# Truncating a multipole expansion inside an $l=5$ shell

Twelve charges $-e$ sit at the vertices of an icosahedron of radius $R$. An electron is confined to a concentric sphere of radius $r=tR$, and its repulsion energy is expanded in multipoles of degree $L$, each growing as $t^L$. We keep only the $l=5$ orbitals, without mixing in other shells, and follow two of their three levels, $h_u$ and $t_{2u}$. The method has one setting, the highest $L$ retained.

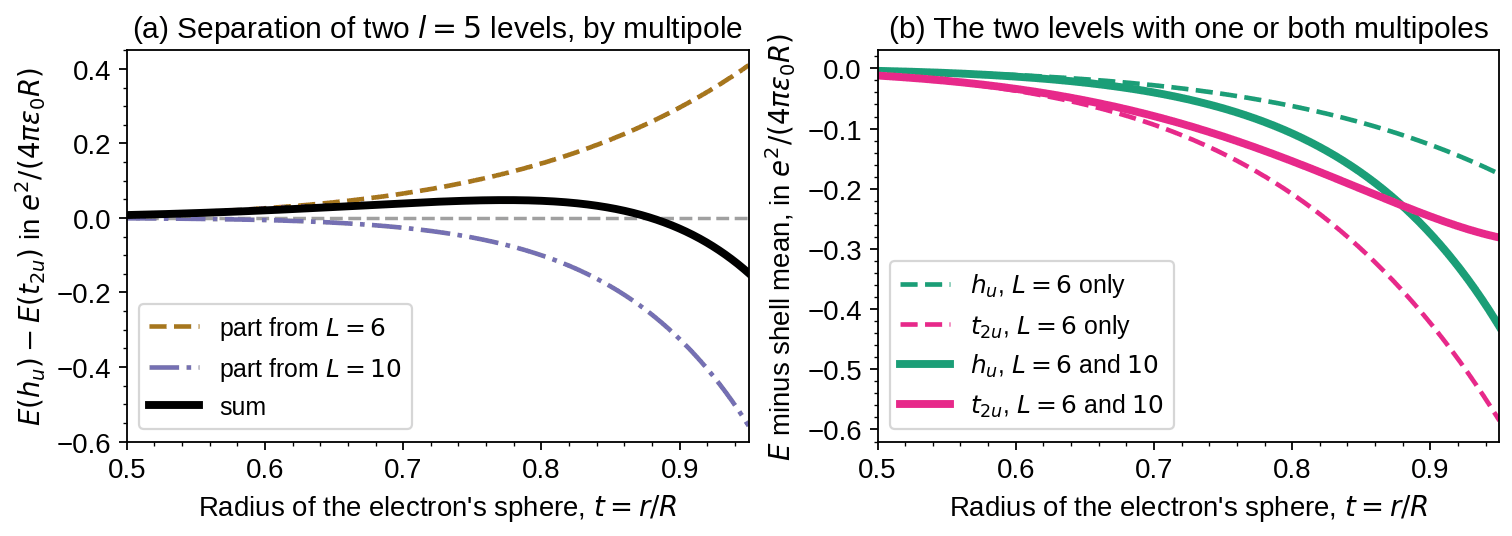

**Which cutoffs matter.** A product of two $l=5$ harmonics contains only even degrees up to 10. Icosahedral symmetry allows a multipole in the potential at $L=0$, 6 and 10 within that range. The $L=0$ term shifts all levels equally. Cutoffs from 6 to 9 therefore give identical splittings, and a cutoff of 10 is already exact for this shell. The $L=12$ multipole exists in the potential, but has no matrix element here.

**Form of the separation.** Each symmetry label occurs once in the shell, so nothing mixes and each energy is linear in the potential. Hence

$$\Delta(t)=E(h_u)-E(t_{2u})=a\,t^6-b\,t^{10}.$$

Symmetry leaves the signs open; the olive and blue curves in panel (a) show that $a,b>0$. The levels then cross at $t_0=(a/b)^{1/4}$, and

$$\Delta(t)=a\,t^6\left[1-\left(\frac{t}{t_0}\right)^4\right].$$

Setting $\Delta'(t)=0$ gives $6a=10b\,t^4$, so the maximum lies at

$$t_m=\left(\tfrac35\right)^{1/4}t_0\approx0.88\,t_0,\qquad \Delta(t_m)=\tfrac25\,a\,t_m^6 .$$

Neither the ratio $t_m/t_0$ nor the factor $\tfrac25$ depends on $a$ or $b$.

**Test.** Read $t_0$ where the black curve in panel (a) returns to zero, and multiply it by 0.88. The product should land on the black maximum. Directly above that point the olive curve stands near 0.12, while the black one is near 0.05, a ratio of about 0.4 as required.

**What the cutoff does.** Stopping at $L=6$ drops a fraction $(t/t_0)^4$ of the term that is kept. The exponent is only 4, the difference between the two degrees, so the error fades slowly towards small $t$. At the left edge of panel (a), where the olive and black curves nearly coincide, your $t_0$ still gives an error of about a tenth.

At large $t$ the cutoff decides the order of the levels. With $L=6$ alone, both energies in panel (b) scale as $t^6$, so the dashed curves keep a fixed ratio and can never cross at $t>0$. Adding $L=10$ pushes $t_{2u}$ up and $h_u$ down, and the solid curves exchange places at the same $t_0$. At $t=0.95$ the lower cutoff puts $h_u$ about 0.4 above $t_{2u}$; the exact shell result puts it about 0.15 below.